\section*{Inferring the four parameters of a symmetric latch from differential growth and common-mode decay times}

\subsection*{Problem}

Two identical cross-coupled inverters in 180 nm bulk CMOS run at a constant supply of 1.8 V. Each output drives the other input. At the balance point both nodes sit at the voltage where an inverter's input equals its output. Let $v_1,v_2$ be the small departures from it.

Model parameters, all unknown:
\begin{itemize}
\item $g_m>0$: magnitude of each inverter's transconductance (nMOS plus pMOS);
\item $g_o>0$: output conductance of each inverter;
\item $C$: capacitance from each node to ground;
\item $C_c$: capacitance between the nodes. Both inverters' gate--drain (Miller) capacitances connect this same pair of nodes, so $C_c$ contains their sum.
\end{itemize}

Two quantities are followed in time: the differential voltage $d=v_1-v_2$ and the common mode $s=(v_1+v_2)/2$.
\begin{itemize}
\item $T$: time for $|d|$ to grow from 1 mV to 10 mV.
\item $S$: time for $|s|$ to fall from 10 mV to 1 mV.
\end{itemize}

The readings below are made for the exercise, in the form a transient calculation would yield, and rounded to the nearest 1 ps.

\begin{center}
\begin{tabular}{lcc}
\hline
Configuration & $T$ (ps) & $S$ (ps)\\
\hline
bare latch & $T_0=$ 61 & $S_0=$ 33\\
$C_L$ added from each node to ground & $T_1=$ 164 & $S_1=$ 117\\
$C_b$ added between the nodes & $T_b=$ 113 & not recorded\\
\hline
\end{tabular}
\end{center}

The added capacitors are linear, with $C_L=$ 20 fF and $C_b=$ 5 fF. The value of $C_L$ has a relative standard uncertainty $\rho=$ 1\%. The ratio $C_b/C_L$ is taken as exact.

\textbf{Tasks.} (a) Find $g_m$, $g_o$, $C$, $C_c$ from the first two rows. (b) Carry the errors through. (c) Test the model on the third row.

\subsection*{Solution}

\paragraph{1. Modes.} Premises: linear response over the recorded voltages, constant capacitances, identical halves. Current balance at each node:
\begin{equation}
\begin{aligned}
C\dot v_1+C_c(\dot v_1-\dot v_2)&=-g_m v_2-g_o v_1,\\
C\dot v_2+C_c(\dot v_2-\dot v_1)&=-g_m v_1-g_o v_2 .
\end{aligned}
\end{equation}
Subtract, then average:
\begin{equation}
(C+2C_c)\,\dot d=(g_m-g_o)\,d,\qquad C\,\dot s=-(g_m+g_o)\,s .
\end{equation}
The modes decouple. For $g_m>g_o$,
\begin{equation}
d\propto e^{t/\tau},\quad \tau=\frac{C+2C_c}{g_m-g_o};\qquad
s\propto e^{-t/\tau_s},\quad \tau_s=\frac{C}{g_m+g_o}.
\end{equation}
Origin of the 2: in the differential mode $v_2=-v_1$, so the voltage across $C_c$ changes twice as fast as $v_1$. In the common mode it does not change, and $C_c$ drops out.

\paragraph{2. Why a known load is needed.} With $\lambda=\ln(v_{\rm high}/v_{\rm low})$, where $v_{\rm high}$ and $v_{\rm low}$ are the two recorded levels, $T=\lambda\tau$ and $S=\lambda\tau_s$. Multiplying all four parameters by one factor leaves $\tau$ and $\tau_s$ unchanged, so bare-latch times cannot fix the scale. The load $C_L$ fixes it. It carries no dc current, so the balance point, $g_m$ and $g_o$ stay as they were, and $C\to C+C_L$.

\paragraph{3. Inversion.} Let $\Delta_T=T_1-T_0$ and $\Delta_S=S_1-S_0$. The increments give the conductance combinations:
\begin{equation}
g_-\equiv g_m-g_o=\frac{\lambda C_L}{\Delta_T},\qquad
g_+\equiv g_m+g_o=\frac{\lambda C_L}{\Delta_S}.
\end{equation}
The bare-latch times then give the capacitances:
\begin{equation}
C_d\equiv C+2C_c=C_L\frac{T_0}{\Delta_T},\qquad
C=C_L\frac{S_0}{\Delta_S}.
\end{equation}
Here $\lambda$ has cancelled. Finally
\begin{equation}
g_m=\frac{g_++g_-}{2},\qquad g_o=\frac{g_+-g_-}{2},\qquad C_c=\frac{C_d-C}{2}.
\end{equation}
Numbers: $g_-=$ 447.1 $\mu$A/V, $g_+=$ 548.2 $\mu$A/V, $C_d=$ 11.84 fF.

\paragraph{4. Timing errors.} Take the rounding errors as independent and uniform over one step $\delta$. Each time then has the standard uncertainty
\begin{equation}
u=\left[\frac1\delta\int_{-\delta/2}^{\delta/2}x^2\,dx\right]^{1/2}=\frac{\delta}{\sqrt{12}},
\end{equation}
here 0.29 ps. To first order in the errors,
\begin{equation}
u(g_-)=\frac{\sqrt2\,\lambda C_L u}{\Delta_T^2},\qquad
u(g_+)=\frac{\sqrt2\,\lambda C_L u}{\Delta_S^2}.
\end{equation}
These two use separate readings, so
\begin{equation}
u(g_m)=u(g_o)=\frac{\lambda C_L u}{\sqrt2}\sqrt{\frac1{\Delta_T^4}+\frac1{\Delta_S^4}} .
\end{equation}
Equal absolute errors: the relative timing error of $g_o$ is $g_m/g_o=$ 9.8 times that of $g_m$.

For $C$, the reading $S_0$ enters twice:
\begin{equation}
\frac{\partial C}{\partial S_0}=\frac{C_LS_1}{\Delta_S^2},\qquad
\frac{\partial C}{\partial S_1}=-\frac{C_LS_0}{\Delta_S^2}.
\end{equation}
The same form holds for $C_d$. Hence
\begin{equation}
u(C)=C_Lu\,\frac{\sqrt{S_0^2+S_1^2}}{\Delta_S^2},\qquad
u(C_d)=C_Lu\,\frac{\sqrt{T_0^2+T_1^2}}{\Delta_T^2},
\end{equation}
\begin{equation}
u(C_c)=\tfrac12\sqrt{u(C)^2+u(C_d)^2}.
\end{equation}

\paragraph{5. Load error.} All four results are proportional to $C_L$. Its error adds $\rho p$ to the uncertainty of each parameter $p$, with the same sign for all. Being independent of the timing errors, it combines as
\begin{equation}
u_{\rm tot}(p)=\sqrt{u(p)^2+(\rho p)^2}.
\end{equation}

\begin{center}
\begin{tabular}{lcccc}
\hline
Parameter & value & timing & load & total\\
\hline
$g_m$ ($\mu$A/V) & 497.7 & 1.6 & 5.0 & 5.2\\
$g_o$ ($\mu$A/V) & 50.6 & 1.6 & 0.5 & 1.7\\
$C$ (fF) & 7.86 & 0.10 & 0.08 & 0.13\\
$C_c$ (fF) & 1.99 & 0.07 & 0.02 & 0.07\\
\hline
\end{tabular}
\end{center}

\paragraph{6. Is $g_o$ resolved?} Each reading is off by at most $\delta/2$, so each difference is off by at most $\delta$. The worst case for $g_o$ is
\begin{equation}
g_o^{\min}=\frac{\lambda C_L}{2}\left(\frac1{\Delta_S+\delta}-\frac1{\Delta_T-\delta}\right),
\end{equation}
which is 45.1 $\mu$A/V. It is positive: rounding cannot account for the whole of $g_o$. An error in $C_L$ rescales this bound and leaves its sign.

\paragraph{7. Would a larger load help?} Put $x=C_L/C$, so that $\Delta_S=xS_0$. Then
\begin{equation}
\frac{u(C)}{C}=\frac{u}{S_0}\sqrt{1+\frac2x+\frac2{x^2}} .
\end{equation}
This falls with $x$ towards $u/S_0$. Here it is 1.3\%, and the limit is 0.87\%.

The curve of $u(C)/C$ against $x$ drops steeply at small loads and flattens towards the limit $u/S_0$ at large ones. It is drawn for fixed $S_0=$ 33 ps and a rounding step of 1 ps, and leaves out the error of $C_L$ itself. The load used here, at $x=$ 2.5, already lies beyond the steep part, so a larger one would bring only a modest gain.

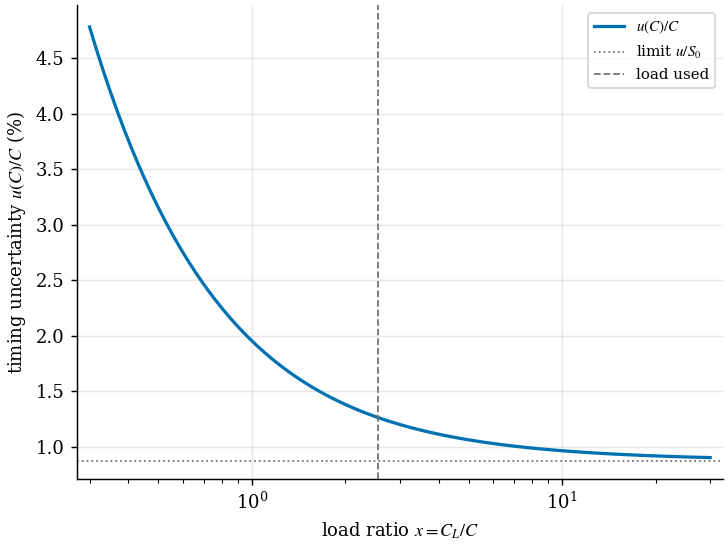

\paragraph{8. Test on the third row.} A bridge changes $C_c\to C_c+C_b$, so $C_d$ rises by $2C_b$:
\begin{equation}
T_b^{\rm pred}=T_0+k\,\Delta_T,\qquad k=\frac{2C_b}{C_L}.
\end{equation}
Prediction: 112.5 ps. Reading: 113 ps. For $0\le k\le1$ the rounding of the three readings can shift $T_b-T_b^{\rm pred}$ by at most
\begin{equation}
\frac\delta2\left[1+(1-k)+k\right]=\delta .
\end{equation}
The discrepancy lies within this bound, so the reading agrees with the model. Counting the bridge once, $k=C_b/C_L$, would predict 86.8 ps, which lies outside the corresponding bound, also $\delta$. The third row is therefore consistent with the factor 2 and not with a factor 1.

\paragraph{9. Cost of the coupling.} The bare latch has $\tau=T_0/\lambda=$ 26.5 ps. The share due to $C_c$ is
\begin{equation}
f=\frac{2C_c}{C+2C_c}=1-\frac{S_0\,\Delta_T}{T_0\,\Delta_S},\qquad
u(f)=(1-f)\sqrt{\frac{u(C)^2}{C^2}+\frac{u(C_d)^2}{C_d^2}} .
\end{equation}
Both $C_L$ and $\lambda$ cancel in $f$. The result is $f=$ 33.7\% with a standard uncertainty of 1.0 percentage points. At fixed $g_m$, $g_o$ and $C$, removing $C_c$ would shorten $\tau$ by this fraction, to $C/(g_m-g_o)=$ 17.6 ps.